# Mean and maximum energy loss of a sputtered atom per gas collision

**Result.** A sputtered atom of mass $m$ and kinetic energy $E$ strikes a gas atom of mass $M$ that is at rest. Both are smooth, elastic hard spheres. The fraction of the energy lost in the collision, $f=\Delta E/E$, is uniformly distributed between zero and

$$
\Lambda=\frac{4mM}{(m+M)^2}.
$$

The mean and the maximum loss per collision are therefore

$$
\langle\Delta E\rangle=\frac{2mM}{(m+M)^2}\,E,\qquad
\Delta E_{\max}=\frac{4mM}{(m+M)^2}\,E .
$$

As a function of the masses, the mean fraction $\langle f\rangle=\Lambda/2$ is largest for $m=M$, where it equals $1/2$.

**Premises and conventions.**

- Motion is classical and non-relativistic, and all energies are kinetic energies in the laboratory frame.
- Collisions involve two atoms at a time and leave their internal states unchanged.
- The spheres touch when their centres are a distance $D$ apart, where $D$ is the sum of the two radii.
- The gas atoms are placed at random, without correlation to the path of the sputtered atom. The position of a struck atom, projected along the path, is then uniformly distributed over a disc of radius $D$.
- Angle brackets denote the average over collisions at given incident energy, unless a sequence of collisions is specified.

Problems 1 to 4 prove the result. Problem 5 extends it to a sequence of collisions, and Problem 6 applies it to tungsten in argon.

## Problem 1. Energy transfer at a given contact angle

The sputtered atom arrives with velocity $\mathbf u$ and speed $u$. At contact, the unit vector $\mathbf n$ points from its centre to the centre of the gas atom, and $\psi$ is the angle between $\mathbf u$ and $\mathbf n$. Find the velocity of the gas atom after the collision and the fraction $f$ of the energy that it receives.

### Solution

**Answer.** The gas atom leaves along $\mathbf n$ with speed $w$, and

$$
w=\frac{2m}{m+M}\,u\cos\psi,\qquad f=\Lambda\cos^2\psi .
$$

**Proof.** Smooth spheres exert no tangential force on each other, so the impulse acts along the line of centres. Let the gas atom receive the momentum $J\mathbf n$. Conservation of momentum gives the sputtered atom the momentum change $-J\mathbf n$. The velocities after the collision are

$$
\mathbf w=\frac{J}{M}\,\mathbf n,\qquad
\mathbf u'=\mathbf u-\frac{J}{m}\,\mathbf n .
$$

Conservation of kinetic energy requires

$$
\frac{m u^2}{2}=\frac m2\left|\mathbf u-\frac Jm\mathbf n\right|^2+\frac{J^2}{2M}.
$$

Expanding the square and using $\mathbf u\cdot\mathbf n=u\cos\psi$ leaves

$$
0=-Ju\cos\psi+\frac{J^2}{2}\left(\frac1m+\frac1M\right).
$$

The root $J=0$ describes atoms that do not interact. The other root is

$$
J=\frac{2mM}{m+M}\,u\cos\psi ,
$$

and $w=J/M$ gives the stated speed. The energy received by the gas atom is

$$
\Delta E=\frac{J^2}{2M}=\frac{2m^2M}{(m+M)^2}\,u^2\cos^2\psi .
$$

Division by $E=mu^2/2$ yields $f=\Lambda\cos^2\psi$. Since the spheres approach each other up to contact, $\psi$ lies between $0$ and $\pi/2$. The first limit is a head-on collision and the second a grazing one.

**Velocity of the sputtered atom.** Inserting $J$ into $\mathbf u'$ gives

$$
\mathbf u'=\mathbf u-\frac{2M}{m+M}\,u\cos\psi\;\mathbf n .
$$

Its component along the original direction of flight is

$$
u'_\parallel=u\left(1-\frac{2M}{m+M}\cos^2\psi\right),
$$

which is used in Problem 4.

## Problem 2. Distribution of the fractional loss

The impact parameter $b$ is the distance between the centre of the gas atom and the straight line along which the centre of the sputtered atom approaches. Express $f$ through $b$ and find the probability distribution of $f$.

### Solution

**Answer.** The loss falls linearly with the square of the impact parameter,

$$
f=\Lambda\left(1-\frac{b^2}{D^2}\right),
$$

and its probability density is constant:

$$
p(f)=\frac1\Lambda\quad\text{for }0\le f\le\Lambda,\qquad p(f)=0\quad\text{otherwise}.
$$

**Proof.** At contact the centres are separated by the vector $D\mathbf n$. Its component perpendicular to $\mathbf u$ has length $D\sin\psi$, and this length is the impact parameter. Hence

$$
\cos^2\psi=1-\sin^2\psi=1-\frac{b^2}{D^2},
$$

and Problem 1 gives the linear relation between $f$ and $b^2$.

Struck atoms are uniformly distributed over the disc of area $\pi D^2$. The probability that the impact parameter is smaller than a given $b$ is the ratio of two areas,

$$
\frac{\pi b^2}{\pi D^2}=\frac{b^2}{D^2}.
$$

Choose a value $x$ between $0$ and $\Lambda$. The loss exceeds $x$ when

$$
\frac{b^2}{D^2}<1-\frac{x}{\Lambda}.
$$

The probability of this event is

$$
P(f>x)=1-\frac{x}{\Lambda},\qquad\text{so}\qquad P(f\le x)=\frac{x}{\Lambda}.
$$

Differentiation with respect to $x$ gives the constant density $1/\Lambda$.

The contact distance $D$ has cancelled. Within the hard-sphere model, the radii therefore have no influence on the distribution of the loss per collision. The incident energy has cancelled as well, so the same distribution of $f$ holds at every $E$ for which the premises hold.

## Problem 3. Mean, maximum and spread

Find the mean, the maximum and the standard deviation of the energy loss in one collision. Find also the smallest energy that the sputtered atom can retain.

### Solution

**Answer.**

$$
\langle\Delta E\rangle=\frac{\Lambda}{2}E,\qquad
\Delta E_{\max}=\Lambda E,\qquad
\sigma_{\Delta E}=\frac{\Lambda}{2\sqrt3}E,
$$

$$
E'_{\min}=\left(\frac{m-M}{m+M}\right)^2E .
$$

**Proof.** The uniform density of Problem 2 gives the first two moments:

$$
\langle f\rangle=\frac1\Lambda\int_0^\Lambda f\,df=\frac\Lambda2,\qquad
\langle f^2\rangle=\frac1\Lambda\int_0^\Lambda f^2\,df=\frac{\Lambda^2}{3}.
$$

The variance is

$$
\langle f^2\rangle-\langle f\rangle^2=\frac{\Lambda^2}{3}-\frac{\Lambda^2}{4}=\frac{\Lambda^2}{12},
$$

and its square root, multiplied by $E$, is the stated standard deviation. The mean also follows directly from the average over the disc:

$$
\langle f\rangle=\int_0^D\Lambda\left(1-\frac{b^2}{D^2}\right)\frac{2b\,db}{D^2}
=\Lambda\left(1-\frac12\right)=\frac\Lambda2 .
$$

The factor $2b\,db/D^2$ is the fraction of the disc area in the ring between $b$ and $b+db$.

The greatest loss belongs to $b=0$, the head-on collision, where $f=\Lambda$. The retained fraction is then

$$
1-\Lambda=\frac{(m+M)^2-4mM}{(m+M)^2}=\left(\frac{m-M}{m+M}\right)^2 .
$$

The maximum is thus twice the mean for every pair of masses. Since the distribution is symmetric about its mean, a collision is as likely to take more than $\Lambda E/2$ as to take less.

## Problem 4. Dependence on the mass ratio

Let $r=M/m$. Find the mass ratio at which the mean fractional loss is largest. Show that $r$ and $1/r$ give the same loss, and find how the two cases differ in the direction of flight after a head-on collision.

### Solution

**Answer.** The mean fraction is

$$
\langle f\rangle=\frac{2r}{(1+r)^2}\le\frac12,
$$

with equality at $r=1$ and at no other positive $r$. After a head-on collision the sputtered atom continues forward if $m>M$, stops if $m=M$, and moves backward if $m<M$.

**Proof.** Division of the numerator and denominator of $2mM/(m+M)^2$ by $m^2$ gives the expression in $r$. Its distance from one half is

$$
\frac12-\frac{2r}{(1+r)^2}=\frac{(1+r)^2-4r}{2(1+r)^2}=\frac{(1-r)^2}{2(1+r)^2}.
$$

The right side is positive unless $r=1$, where it vanishes. This proves both the position and the height of the maximum.

Replacing $r$ by $1/r$ gives

$$
\frac{2/r}{(1+1/r)^2}=\frac{2r}{(r+1)^2},
$$

so the mean loss is unchanged. The maximum loss is twice the mean and is unchanged too.

The mean fractional loss $\langle f\rangle=\Lambda/2$ is compared here with the maximum $\Lambda$ as the mass ratio $r=M/m$ varies. On the logarithmic axis both curves are symmetric about $r=1$, where they peak at $1/2$ and $1$, and both fall towards zero when the masses are very unequal.

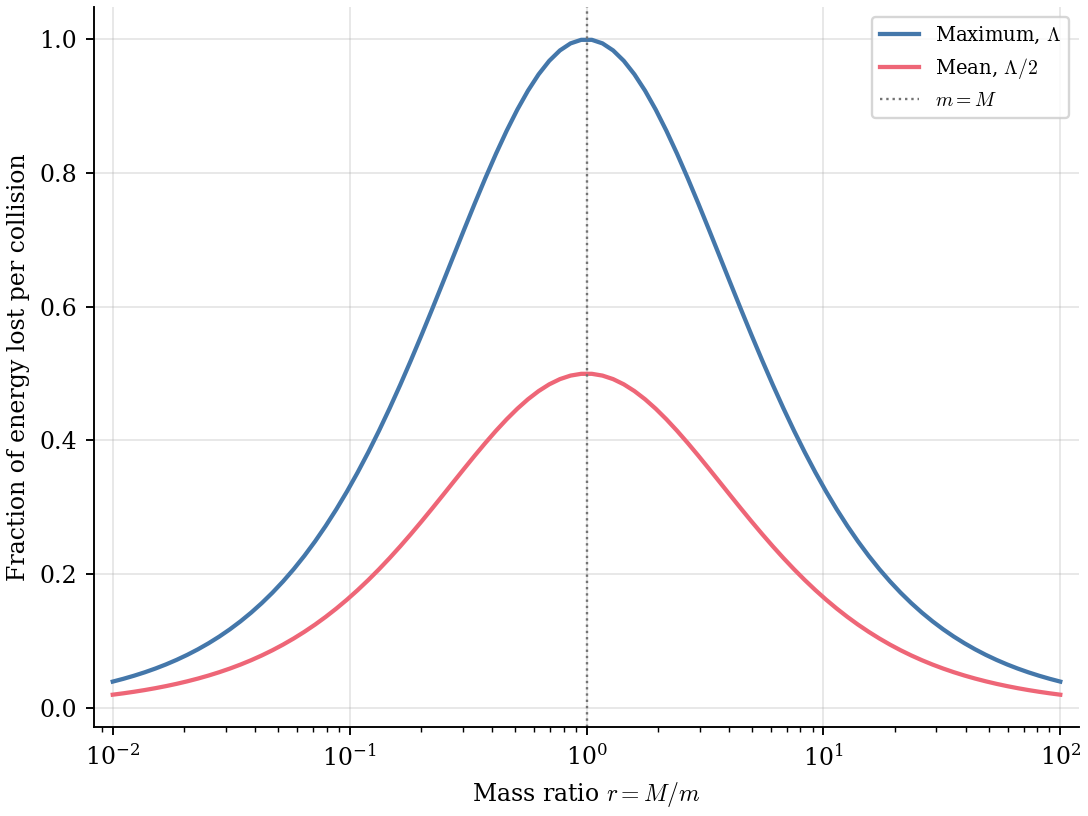

The direction of flight distinguishes the two cases. For a head-on collision $\cos\psi=1$, and Problem 1 gives

$$
u'_\parallel=\frac{m-M}{m+M}\,u .
$$

The sign of $m-M$ decides between forward and backward motion. For other contact angles $\cos^2\psi$ is smaller, so $u'_\parallel$ is larger than in the head-on case. If $m>M$, it follows that no single collision with a gas atom at rest can reverse the forward component of the velocity.

## Problem 5. A sequence of collisions

The sputtered atom starts with energy $E_0$ and makes $n\ge1$ collisions. Each struck gas atom is initially at rest, and the impact parameters of different collisions are independent. Find the mean energy $\langle E_n\rangle$, a lower bound for $E_n$, and the mean of $\ln(E_0/E_n)$.

### Solution

**Answer.**

$$
\langle E_n\rangle=E_0\left(1-\frac\Lambda2\right)^n,\qquad
E_n\ge E_0(1-\Lambda)^n,
$$

$$
\left\langle\ln\frac{E_0}{E_n}\right\rangle=n\xi,\qquad
\xi=1+\frac{1-\Lambda}{\Lambda}\ln(1-\Lambda).
$$

For equal masses $\Lambda=1$, and $\xi$ takes its limiting value $1$.

**Proof.** If $f_i$ is the fractional loss in collision $i$, then

$$
E_n=E_0\prod_{i=1}^n(1-f_i).
$$

By Problem 2 the distribution of $f_i$ does not depend on the energy before the collision. The factors are therefore independent, and the mean of the product is the product of the means. Each factor has the mean $1-\Lambda/2$, which gives $\langle E_n\rangle$. Each factor is at least $1-\Lambda$, which gives the lower bound. The bound is reached when all $n$ collisions are head-on.

The logarithm turns the product into a sum of $n$ terms with equal means. With $y=1-f$, one term contributes

$$
\xi=-\frac1\Lambda\int_0^\Lambda\ln(1-f)\,df
=-\frac1\Lambda\int_{1-\Lambda}^{1}\ln y\,dy
=-\frac1\Lambda\Big[y\ln y-y\Big]_{1-\Lambda}^{1}.
$$

The bracket equals $-\Lambda-(1-\Lambda)\ln(1-\Lambda)$, and division by $-\Lambda$ gives the stated $\xi$. For $\Lambda\to1$ the product $(1-\Lambda)\ln(1-\Lambda)$ tends to zero, so $\xi\to1$.

The quantity $E_0e^{-n\xi}$ is the geometric mean of the energy after $n$ collisions. The logarithm is strictly concave and $E_n$ is not constant, so Jensen's inequality gives

$$
E_0e^{-n\xi}<\langle E_n\rangle .
$$

The two averages answer different questions: $\langle E_n\rangle$ fixes the mean energy carried by many atoms after $n$ collisions each, whereas $\xi$ fixes the mean logarithmic loss.

## Problem 6. Tungsten at 10 eV in argon

A sputtered tungsten atom enters argon process gas with a kinetic energy of 10 eV. The masses are given as $m=$ 183.84 amu and $M=$ 39.948 amu. Treat the atoms as hard spheres and the argon atoms as initially at rest.

1. Find the mean, the maximum and the standard deviation of the loss in the first collision.
2. Find the probability that the first collision takes more than 5 eV.
3. Find the number of collisions after which the mean energy is first below 1 eV, and the smallest number after which an individual atom can be below this energy.

### Solution

**Answer.** The first collision takes 2.93 eV on average and at most 5.87 eV. The mean energy is first below 1 eV after 7 collisions, while an individual atom can be below it after 3.

**Loss in the first collision.** The masses give

$$
\Lambda=\frac{4mM}{(m+M)^2}=0.587,\qquad \langle f\rangle=\frac\Lambda2=0.293.
$$

Multiplication by the incident energy, with the formulas of Problem 3, yields:

| Quantity | Value in eV |
|---|---:|
| Mean loss $\langle\Delta E\rangle$ | 2.93 |
| Maximum loss $\Delta E_{\max}$ | 5.87 |
| Standard deviation $\sigma_{\Delta E}$ | 1.69 |
| Mean energy retained | 7.07 |
| Smallest energy retained | 4.13 |

The energy lost by the tungsten atom appears as kinetic energy of the struck argon atom, so the first two rows are also the mean and maximum recoil energies. Because $m>M$, Problem 4 shows that the tungsten atom keeps a forward velocity component in this collision, even when it is head-on.

**Probability of a large loss.** The threshold of 5 eV lies below $\Delta E_{\max}$. The uniform distribution therefore gives

$$
P(\Delta E>5\ \text{eV})=1-\frac{5\ \text{eV}}{\Delta E_{\max}}=0.148.
$$

**Number of collisions.** Let $E_{\mathrm{end}}=$ 1 eV. The condition $\langle E_n\rangle<E_{\mathrm{end}}$ means

$$
n>\frac{\ln(E_0/E_{\mathrm{end}})}{-\ln(1-\Lambda/2)}=6.63,
$$

and the first whole number that satisfies it is 7. For an individual atom, the lower bound of Problem 5 must lie below $E_{\mathrm{end}}$:

$$
n>\frac{\ln(E_0/E_{\mathrm{end}})}{-\ln(1-\Lambda)}=2.61.
$$

The first whole number is now 3. The mean logarithmic loss per collision is $\xi=0.377$, and the energies after $n$ collisions are:

| $n$ | Mean $\langle E_n\rangle$ in eV | Geometric mean in eV | Lower bound in eV |
|---:|---:|---:|---:|
| 1 | 7.07 | 6.86 | 4.13 |
| 2 | 4.99 | 4.70 | 1.71 |
| 3 | 3.53 | 3.22 | 0.707 |
| 6 | 1.25 | 1.04 | 0.0499 |
| 7 | 0.880 | 0.712 | 0.0206 |

These values follow from the two masses, the incident energy and the stated premises. They require no atomic radius, gas density or pressure, because these quantities do not enter the loss per collision in this model.